# Equal coupling of an electronic triplet to e and t₂ modes: rotational invariance and the odd-L rotor

A defect with a threefold degenerate orbital level on a cubic site couples linearly to two sets of distortions, a doublet $e$ and a triplet $t_2$. When both sets have the same frequency and the same coupling strength, the cubic problem acquires the symmetry of free rotations. At strong coupling its lowest levels are then those of a rotor with odd angular momentum. The derivation below gives the conserved angular momentum, the shape of the energy minimum, and the level energies as an expansion in inverse powers of the coupling.

## 1. Model and conventions

The premises are:

- The electronic level is an orbital triplet with real basis states $|x\rangle,|y\rangle,|z\rangle$. Other electronic levels and spin-orbit coupling are left out.
- Five harmonic modes couple to it: $q_1,q_2$ of type $e$ and $q_3,q_4,q_5$ of type $t_2$. All have angular frequency $\omega$.
- The coupling is linear in the $q_i$, with one dimensionless strength $k>0$ for all five modes.

The coordinates are dimensionless, with $p_i=-i\,\partial/\partial q_i$. Angular momenta are in units of $\hbar$. The five coordinates are collected in a real, symmetric, traceless matrix

$$
Q=\begin{pmatrix}
-\frac{q_1}{\sqrt6}+\frac{q_2}{\sqrt2} & \frac{q_5}{\sqrt2} & \frac{q_4}{\sqrt2}\\
\frac{q_5}{\sqrt2} & -\frac{q_1}{\sqrt6}-\frac{q_2}{\sqrt2} & \frac{q_3}{\sqrt2}\\
\frac{q_4}{\sqrt2} & \frac{q_3}{\sqrt2} & \frac{2q_1}{\sqrt6}
\end{pmatrix}=\sum_i q_iB_i .
$$

The matrices $B_i$ satisfy $\mathrm{Tr}\,B_iB_j=\delta_{ij}$, so $\mathrm{Tr}\,Q^2=\sum_i q_i^2$. The Hamiltonian is

$$
\frac{H}{\hbar\omega}=\frac12\sum_i p_i^2+\frac12\mathrm{Tr}\,Q^2-k\sqrt{\tfrac32}\;Q ,
$$

where $Q$ in the last term acts as a matrix on the electronic triplet. The factor $\sqrt{3/2}$ fixes the meaning of $k$: it will place the energy minimum at distance $k$ from the origin.

## 2. Conserved angular momentum

Let $l_a$ be the angular momentum matrices of the triplet, $(l_a)_{bc}=-i\epsilon_{abc}$. A rotation by a small angle $\theta$ about axis $a$ changes the distortion by

$$
\delta Q=-i\theta\,[l_a,Q].
$$

This change is again real, symmetric and traceless, so it is a linear map of the five coordinates, $\delta q_i=\theta\sum_jA^a_{ij}q_j$, with

$$
A^a_{ij}=-i\,\mathrm{Tr}\big(B_i[l_a,B_j]\big).
$$

Cyclic invariance of the trace gives $A^a_{ij}=-A^a_{ji}$. The operator that generates this motion on vibrational wavefunctions is

$$
\Lambda_a=\sum_{ij}A^a_{ij}\,p_i\,q_j .
$$

Since $A^a$ is antisymmetric, $\Lambda_a$ commutes with $\sum_i p_i^2$ and with $\sum_i q_i^2$. For the coupling term, $[p_i,q_i]=-i$ gives

$$
[\Lambda_a,Q]=-i\sum_{ij}B_iA^a_{ij}q_j=-[l_a,Q].
$$

The last step uses the completeness of the $B_i$ for symmetric traceless matrices. Therefore $[\Lambda_a+l_a,Q]=0$, and

$$
\mathbf J=\boldsymbol\Lambda+\mathbf l,\qquad [J_a,H]=0 .
$$

The double commutator $\sum_a[l_a,[l_a,Q]]=6Q$ shows that the five modes carry angular momentum 2, because $6=2(2+1)$. The triplet carries angular momentum 1. We write the eigenvalue of $\mathbf J^2$ as $L(L+1)$. Each level then has orbital degeneracy $2L+1$.

## 3. The trough

Let $\lambda_3$ be the largest eigenvalue of $Q$, and $\lambda_1,\lambda_2$ the others. The lowest potential sheet, in units of $\hbar\omega$, is

$$
U(Q)=\tfrac12\mathrm{Tr}\,Q^2-k\sqrt{\tfrac32}\,\lambda_3 .
$$

Zero trace means $\lambda_1+\lambda_2=-\lambda_3$, hence $\lambda_1^2+\lambda_2^2\ge\lambda_3^2/2$. With $q^2=\mathrm{Tr}\,Q^2$ this gives $\lambda_3\le\sqrt{2/3}\,q$, so

$$
U\ge\tfrac12q^2-kq\ge-\tfrac12k^2 .
$$

Both equalities hold when $q=k$ and $\lambda_1=\lambda_2=-\lambda_3/2$. The minima are therefore

$$
Q_0(\mathbf n)=k\sqrt{\tfrac32}\left(\mathbf n\mathbf n^{T}-\tfrac13\mathbb 1\right),\qquad |\mathbf n|=1 .
$$

The electronic state on the trough is $|\mathbf n\rangle=n_x|x\rangle+n_y|y\rangle+n_z|z\rangle$. The vectors $\mathbf n$ and $-\mathbf n$ give the same distortion. The trough is thus a sphere with opposite points identified, while the electronic state changes sign between those points.

## 4. Principal-axis coordinates

Motion along the trough is separated from motion across it by diagonalising the distortion:

$$
Q=R\,\Delta\,R^T,\qquad \Delta=\mathrm{diag}(\lambda_1,\lambda_2,\lambda_3),
$$

$$
\lambda_1=-\frac{s}{\sqrt6}+\frac{\rho}{\sqrt2},\qquad
\lambda_2=-\frac{s}{\sqrt6}-\frac{\rho}{\sqrt2},\qquad
\lambda_3=\frac{2s}{\sqrt6}.
$$

The columns $\mathbf e_1,\mathbf e_2,\mathbf e_3$ of the rotation matrix $R$ are the principal axes. The ordering $\lambda_3\ge\lambda_1\ge\lambda_2$ corresponds to $0\le\rho\le\sqrt3\,s$. The trough lies at $s=k$, $\rho=0$, with $\mathbf n=\mathbf e_3$.

For rotation angles $d\omega_c$ about the principal axes, $R^TdR=-i\sum_c d\omega_c\,l_c$, and so

$$
dQ=R\Big(d\Delta-i\sum_c d\omega_c[l_c,\Delta]\Big)R^T .
$$

The commutators are off-diagonal, and those for different $c$ occupy different matrix positions. No cross terms arise in the squared length:

$$
\mathrm{Tr}\,dQ^2=ds^2+d\rho^2+\sum_cI_c\,d\omega_c^2,
$$

$$
I_1=(\sqrt3s+\rho)^2,\qquad I_2=(\sqrt3s-\rho)^2,\qquad I_3=4\rho^2 .
$$

The volume element contains $\sqrt{I_1I_2I_3}\propto m=\rho\mu$, where $\mu=3s^2-\rho^2$. Derivatives with respect to $\omega_c$ act as $i\Lambda_c$, where $\Lambda_c=\mathbf e_c\cdot\boldsymbol\Lambda$. The Laplacian in these coordinates gives

$$
\frac12\sum_ip_i^2=-\frac1{2m}\left(\partial_s m\,\partial_s+\partial_\rho m\,\partial_\rho\right)+\sum_c\frac{(J_c-l_c)^2}{2I_c},
$$

because $\Lambda_c=J_c-l_c$. Here $J_c$ and $l_c$ are components along the principal axes. The two commute, since $l_c=\mathbf e_c\cdot\mathbf l$ is a scalar under the joint rotation generated by $\mathbf J$.

## 5. Hamiltonian on the lowest sheet

Use the electronic basis $|\mathbf e_1\rangle,|\mathbf e_2\rangle,|\mathbf e_3\rangle$ that turns with the distortion. The coupling term is diagonal in it, and $|\mathbf e_3\rangle$ belongs to the lowest sheet. The angular momentum matrices act on this state as

$$
l_3|\mathbf e_3\rangle=0,\qquad l_1^2|\mathbf e_3\rangle=l_2^2|\mathbf e_3\rangle=|\mathbf e_3\rangle,\qquad \langle\mathbf e_3|l_c|\mathbf e_3\rangle=0 .
$$

Projection on $|\mathbf e_3\rangle$ therefore adds the electronic term

$$
\frac1{2I_1}+\frac1{2I_2}=\frac{3s^2+\rho^2}{(3s^2-\rho^2)^2}.
$$

A second term comes from the volume element. Writing the amplitude as $\Phi=\varphi/\sqrt\mu$ removes the first derivatives due to $\mu$ and leaves the potential

$$
\frac1{2\sqrt\mu}\left(\partial_s^2+\frac1\rho\,\partial_\rho\,\rho\,\partial_\rho\right)\sqrt\mu=-\frac{3s^2+\rho^2}{(3s^2-\rho^2)^2}.
$$

The two terms cancel at every $s$ and $\rho$. The potential energy is $\frac12(s^2+\rho^2)-ks$, since $\sqrt{3/2}\,\lambda_3=s$. With $x=s-k$, the Hamiltonian on the lowest sheet becomes

$$
h=-\frac{k^2}2+\frac12\left(-\partial_x^2+x^2\right)
+\frac12\left(-\frac1\rho\,\partial_\rho\,\rho\,\partial_\rho+\frac{J_3^2}{4\rho^2}+\rho^2\right)
+\frac{J_1^2}{2I_1}+\frac{J_2^2}{2I_2}.
$$

The first bracket is a one-dimensional oscillator. The second is a two-dimensional isotropic oscillator whose angular momentum is $J_3/2$. All three transverse motions have the original frequency $\omega$.

**Coupling to the other sheets.** The terms that lead out of $|\mathbf e_3\rangle$ are $-J_1l_1/I_1$ and $-J_2l_2/I_2$. They are of order $k^{-2}$ near the trough. The other two sheets lie higher there by $3k^2/2$. In second order the resulting shift is of order $k^{-4}/k^2=k^{-6}$ at fixed $L$.

## 6. Why L is odd

A distortion $Q$ does not determine the signs of its principal axes. The full state $\Phi\,|\mathbf e_3\rangle$ must nevertheless have one value at each $Q$. Two half-turns express this condition:

1. A half-turn about $\mathbf e_3$ leaves $|\mathbf e_3\rangle$ unchanged. Hence $\Phi$ is unchanged, and the eigenvalue $K$ of $J_3$ is even.
2. A half-turn about $\mathbf e_1$ reverses $\mathbf e_3$, so $|\mathbf e_3\rangle$ changes sign. Hence $\Phi$ must change sign too.

For $K=0$ the angular part of $\Phi$ depends on $R$ through $\mathbf n=\mathbf e_3$ and is a spherical harmonic $Y_{LM}(\mathbf n)$. The second condition reads

$$
Y_{LM}(-\mathbf n)=(-1)^LY_{LM}(\mathbf n)=-Y_{LM}(\mathbf n),
$$

so $L=1,3,5,\dots$

For $K\ne0$ the second half-turn exchanges $K$ and $-K$. The condition then fixes the ratio of the two amplitudes and leaves one combination for each $L\ge|K|$, whether even or odd. The restriction to odd $L$ belongs to the levels with $K=0$, which include the lowest vibrational level.

## 7. Energies at strong coupling

The two oscillators have energies $n_s+\frac12$ and $2n_\rho+\frac{|K|}2+1$. For $K=0$ their sum is $n+\frac32$, with $n=n_s+2n_\rho$.

The rotational terms can be written as

$$
\frac{J_1^2}{2I_1}+\frac{J_2^2}{2I_2}=\frac{\mathbf J^2-J_3^2}{2}\,F+\frac{J_1^2-J_2^2}{4}\,G,
$$

$$
F=\frac{3s^2+\rho^2}{(3s^2-\rho^2)^2},\qquad G=-\frac{4\sqrt3\,s\rho}{(3s^2-\rho^2)^2}.
$$

Near the trough, $F=1/(3k^2)$ to leading order, while $G$ is of order $k^{-3}$. For $K=0$ this gives

$$
\boxed{E_{nL}=\hbar\omega\left[-\frac{k^2}{2}+n+\frac32+\frac{L(L+1)}{6k^2}+O(k^{-4})\right],\qquad L=1,3,5,\dots}
$$

The cancellation in Section 5 means that no separate constant of order $k^{-2}$ remains.

**The next term for $n=0$.** Expanding $F$ with $s=k+x$ gives

$$
F=\frac1{3k^2}\left[1-\frac{2x}{k}+\frac{3x^2+\rho^2}{k^2}+\dots\right].
$$

In the oscillator ground state $\langle x\rangle=0$, $\langle x^2\rangle=\frac12$ and $\langle\rho^2\rangle=1$. The term with $G$ changes $K$ by 2, so it has no mean value in a $K=0$ state. In second order, $G$ and the term linear in $x$ both contribute at order $k^{-6}$. Hence

$$
E_{0L}=\hbar\omega\left[-\frac{k^2}2+\frac32+\frac{L(L+1)}{6k^2}\left(1+\frac5{2k^2}\right)+O(k^{-6})\right].
$$

These are expansions in powers of $1/k$ at fixed $L$ and $n$. The oscillator ground state is centred at a distance $\sqrt3k/2$ from the boundary $\rho=\sqrt3s$. Its amplitude there contains the factor $e^{-3k^2/8}$, which does not contribute to any power of $1/k$.

The leading rotor term is compared with the expansion that includes the next term, for the $L=3$ and $L=5$ levels with $n=0$, measured from the $L=1$ level. Both spacings shrink as $k$ grows, and the two forms of each approach one another. The next term multiplies the spacings by 1.28 at $k=3$ but only by 1.04 at $k=8$.

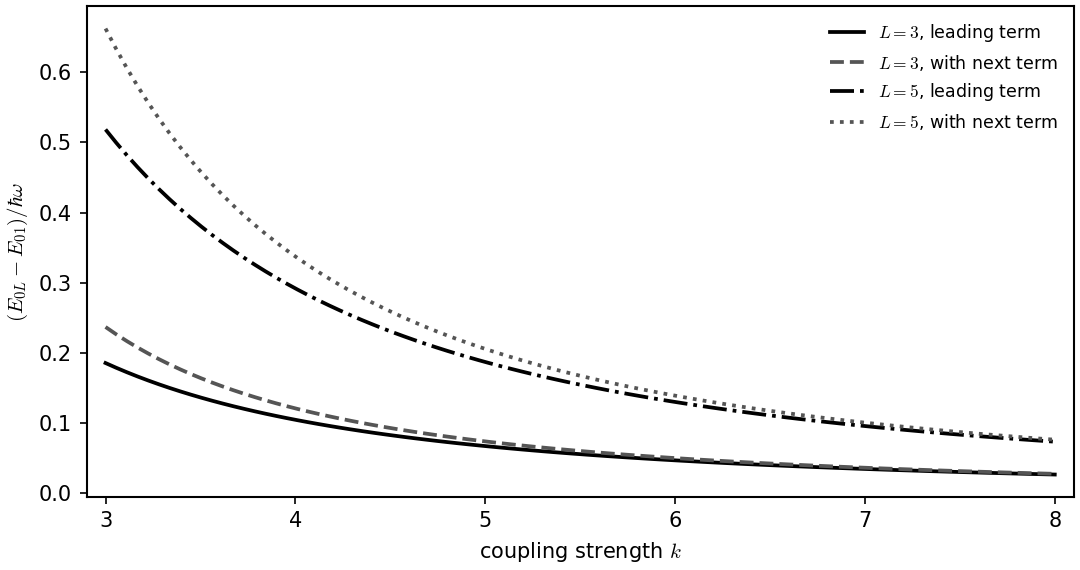

## 8. Illustration: a model F⁺ centre in CaO

An F⁺ centre is an oxygen vacancy that holds one electron. We model an orbital triplet of this centre by the Hamiltonian above.

**What the host data show.** For a traceless strain $\varepsilon$, the elastic energy density of a cubic crystal is

$$
u=\frac{C_{11}-C_{12}}2\sum_i\varepsilon_{ii}^2+C_{44}\sum_{i\ne j}\varepsilon_{ij}^2 .
$$

The first sum is of type $e$ and the second of type $t_2$. If the two prefactors are equal, $u$ is proportional to $\mathrm{Tr}\,\varepsilon^2$ and is rotationally invariant, like the term $\frac12\mathrm{Tr}\,Q^2$. The compiled room-temperature values for CaO (Speziale, 2006) are $C_{11}=$ 219.4 GPa, $C_{12}=$ 58.1 GPa and $C_{44}=$ 80 GPa. They give

$$
\frac{2C_{44}}{C_{11}-C_{12}}=0.992.
$$

The stiffnesses for homogeneous $e$ and $t_2$ strain thus agree to better than 2 parts in 100. This ratio does not determine the frequencies or couplings of the modes at the defect. Their equality remains a premise of the model.

**Model parameters.** We assume $\hbar\omega=$ 35 meV and $k=$ 5. The trough then lies 438 meV below the undistorted configuration, and the other two sheets lie 1310 meV above it at the trough.

**Rotor levels.** The energies below belong to $n=0$ and are measured from the $L=1$ level. The last column includes the factor $1+5/(2k^2)=$ 1.10.

| $L$ | Orbital degeneracy | Leading term (meV) | With next term (meV) |
|---|---|---|---|
| 1 | 3 | 0 | 0 |
| 3 | 7 | 2.33 | 2.57 |
| 5 | 11 | 6.53 | 7.19 |

**Thermal occupation.** In thermal equilibrium within the triplet, at a chosen temperature of 10 K, the populations of the two lowest levels have the ratio

$$
\frac{N_{L=3}}{N_{L=1}}=\frac73\,\exp\!\left(-\frac{E_{03}-E_{01}}{k_BT}\right)=0.119.
$$

The twofold spin degeneracy multiplies both populations and drops out. The splitting of 2.57 meV follows from the assumed $\hbar\omega$ and $k$, so it is a result for the model centre.